# How do I get the error bar on contact resistivity from a transfer-length fit?

I have four-terminal resistances between pairs of Mo contacts on an n⁺ InGaAs mesa (readings made up for the exercise). The contacts span the mesa width $W$ = 1000 nm and are $d$ = 1000 nm long.

| Gap $L_i$ (nm) | 30 | 60 | 90 | 120 | 150 | 180 |
|---|---|---|---|---|---|---|
| $R_i$ (Ω) | 8.12 | 8.63 | 9.31 | 9.83 | 10.54 | 11.06 |

Each reading has a standard deviation $s$ = 0.05 Ω, rounding included. What are the contact resistivity $\rho_c$ and its random error? Can I add the slope and intercept contributions in quadrature?

## Answer

No: slope and intercept are correlated, and ignoring that understates the error.

**Model.** Assume an equipotential metal, an ohmic interface and a thin semiconductor layer with the same sheet resistance $R_{sh}$ in the gaps and under the contacts. Take the dimensions as error-free and the $N=6$ reading errors as independent, with zero mean.

Under a contact, the layer's current $I$ and its voltage $V$ relative to the metal obey

$$V'=-\frac{R_{sh}}{W}I,\qquad I'=-\frac{W}{\rho_c}V.$$

Current enters at $x=0$ and $I(d)=0$, so $I\propto\sinh[(d-x)/L_T]$, with transfer length $L_T=\sqrt{\rho_c/R_{sh}}$. Each contact contributes $V(0)/I(0)=(R_{sh}L_T/W)\coth(d/L_T)$. For long contacts, $d\gg L_T$,

$$R=b+mL,\qquad m=\frac{R_{sh}}{W},\qquad b=\frac{2R_{sh}L_T}{W}.$$

Inverting,

$$R_{sh}=mW,\qquad L_T=\frac{b}{2m},\qquad \rho_c=\frac{Wb^2}{4m}.$$

**Fit.** With bars for means and $S_{xx}=\sum(L_i-\bar L)^2$, least squares gives

$$m=\frac{\sum(L_i-\bar L)R_i}{S_{xx}},\qquad b=\bar R-m\bar L.$$

Here $\bar L$ = 105 nm, $S_{xx}$ = 1.575 × 10⁴ nm², $m$ = 0.01995 Ω/nm and $b$ = 7.49 Ω.

**Error propagation.** Both $\bar R$ and $m$ are linear in the readings, with variances $s^2/N$ and $s^2/S_{xx}$. Their covariance is proportional to $\sum(L_i-\bar L)=0$, so these two contributions do add in quadrature. To first order in the errors, using $\delta b=\delta\bar R-\bar L\,\delta m$,

$$\frac{\delta\rho_c}{\rho_c}=\frac{2\,\delta b}{b}-\frac{\delta m}{m}=\frac{2\,\delta\bar R}{b}-\left(\frac{2\bar L}{b}+\frac1m\right)\delta m.$$

Squaring, averaging and substituting $1/m=2L_T/b$ gives

$$\boxed{\left(\frac{s_\rho}{\rho_c}\right)^2=\frac{4s^2}{b^2}\left[\frac1N+\frac{(\bar L+L_T)^2}{S_{xx}}\right]}$$

Likewise $\delta L_T=[\delta\bar R-(\bar L+2L_T)\,\delta m]/(2m)$ and $\delta R_{sh}=W\delta m$, so

$$s_{L_T}=\frac{s}{2m}\sqrt{\frac1N+\frac{(\bar L+2L_T)^2}{S_{xx}}},\qquad s_{R_{sh}}=\frac{Ws}{\sqrt{S_{xx}}}.$$

**Inferred model parameters.**

| Parameter | Value | Standard error |
|---|---|---|
| $R_{sh}$ (Ω per square) | 20.0 | 0.4 |
| $L_T$ (nm) | 188 | 5 |
| $\rho_c$ (Ω cm²) | 7.02 × 10⁻⁹ | 2.2 × 10⁻¹⁰ |

The relative error of $\rho_c$ is **3.2%**. The long-contact premise is consistent: $d/L_T$ = 5.3, and solving $L_T\coth(d/L_T)=b/(2m)$ instead lowers $\rho_c$ by a fraction 9 × 10⁻⁵, less than a hundredth of the random error.

**Why your shortcut fails.** It drops $\operatorname{cov}(b,m)=-\bar Ls^2/S_{xx}$, which removes the positive cross term $2\bar LL_T/S_{xx}$ from the boxed bracket and gives 2.4%. At fixed $\bar R$, a slope that comes out too high pushes the intercept down, and both changes lower $\rho_c$.

**Reducing the error.** The slope term supplies 97% of the variance. Stretching all gaps by a factor $k$ turns it into $(\bar L+L_T/k)^2/S_{xx}$, with the original $\bar L$ and $S_{xx}$. At unchanged $s$, wider gaps therefore help: $k$ = 4 gives 1.7%.

Replacing $L_T$ by $L_T/k$ in the boxed formula gives the relative error plotted against $k$, at fixed $s$ = 0.05 Ω, $b$ = 7.49 Ω and $L_T$ = 188 nm. The quadrature shortcut lies below it throughout, with 2.4% instead of 3.2% for your gaps. Widening the gaps brings diminishing returns: both curves approach 1.2%, the contribution of the intercept alone, which stretching does not change.

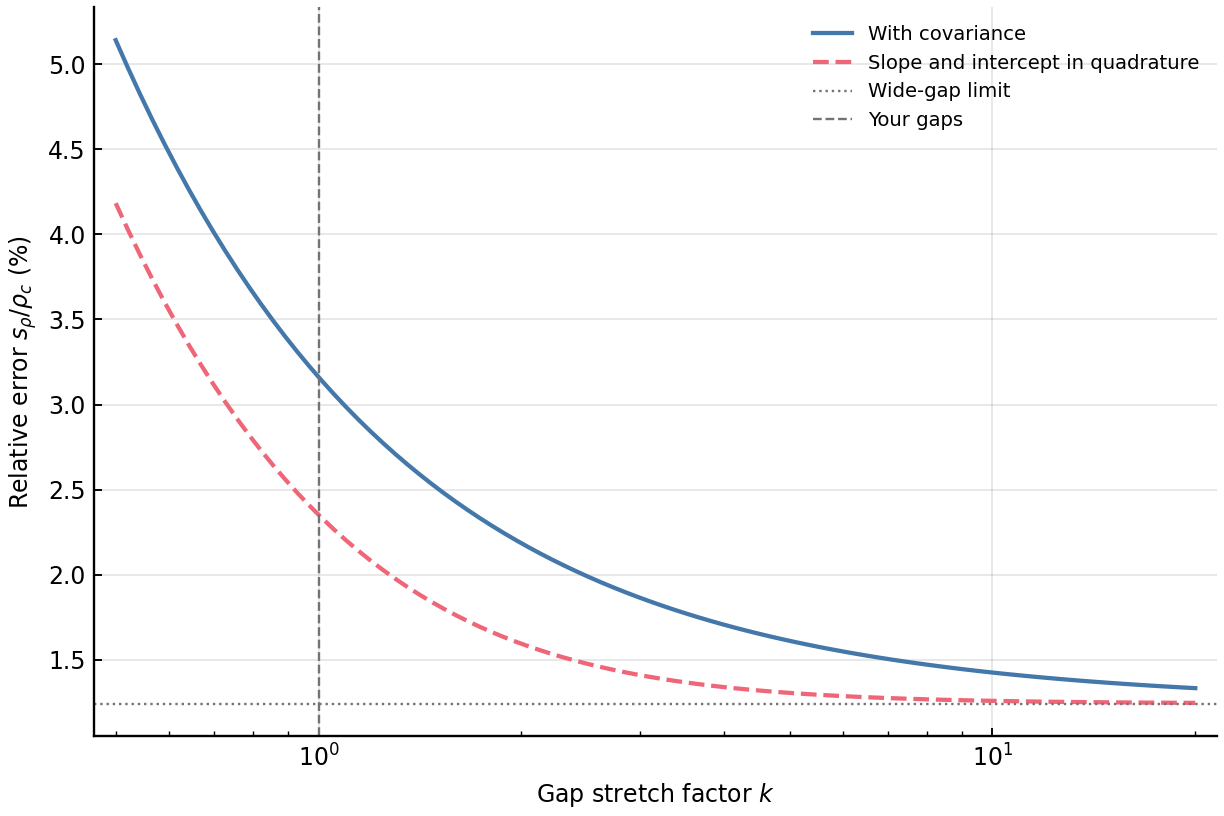

